## Phonon emission from a black wall

A black, isothermal wall emits phonons in proportion to their normal velocity. For a single group speed, the cosine $\mu$ between direction and wall normal therefore has density $2\mu$ and cumulative law $\mu^2$. A Monte Carlo code with equally weighted phonons inverts this law: a uniform random number $R$ between 0 and 1 gives $\mu=\sqrt R$. The example follows one phonon, $R=0.3$ (thick lines), into a model silicon film, launched by this rule and by $\mu=R$.

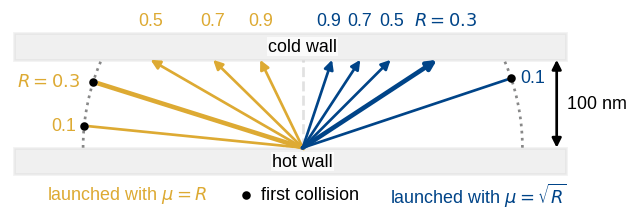

Every phonon is drawn with the same free path, 250 nm, the radius of the dotted arcs. An arc meets the cold wall at $\mu=100/250=0.4$; steeper launches cross without a collision. The threshold in $R$ is thus 0.4 on the yellow side but $0.4^2=0.16$ on the blue. The thick pair has an $R$ between the two, hence its different fates.

The collision does not end the yellow phonon's journey. Scattering is isotropic, so the depth of its dot decides which wall is the likelier exit. Direct crossings, 60% against 84% in the drawing, therefore do not give the heat flux. With exponentially distributed free paths and all later collisions included, 67% and 75% of the phonons reach the cold wall.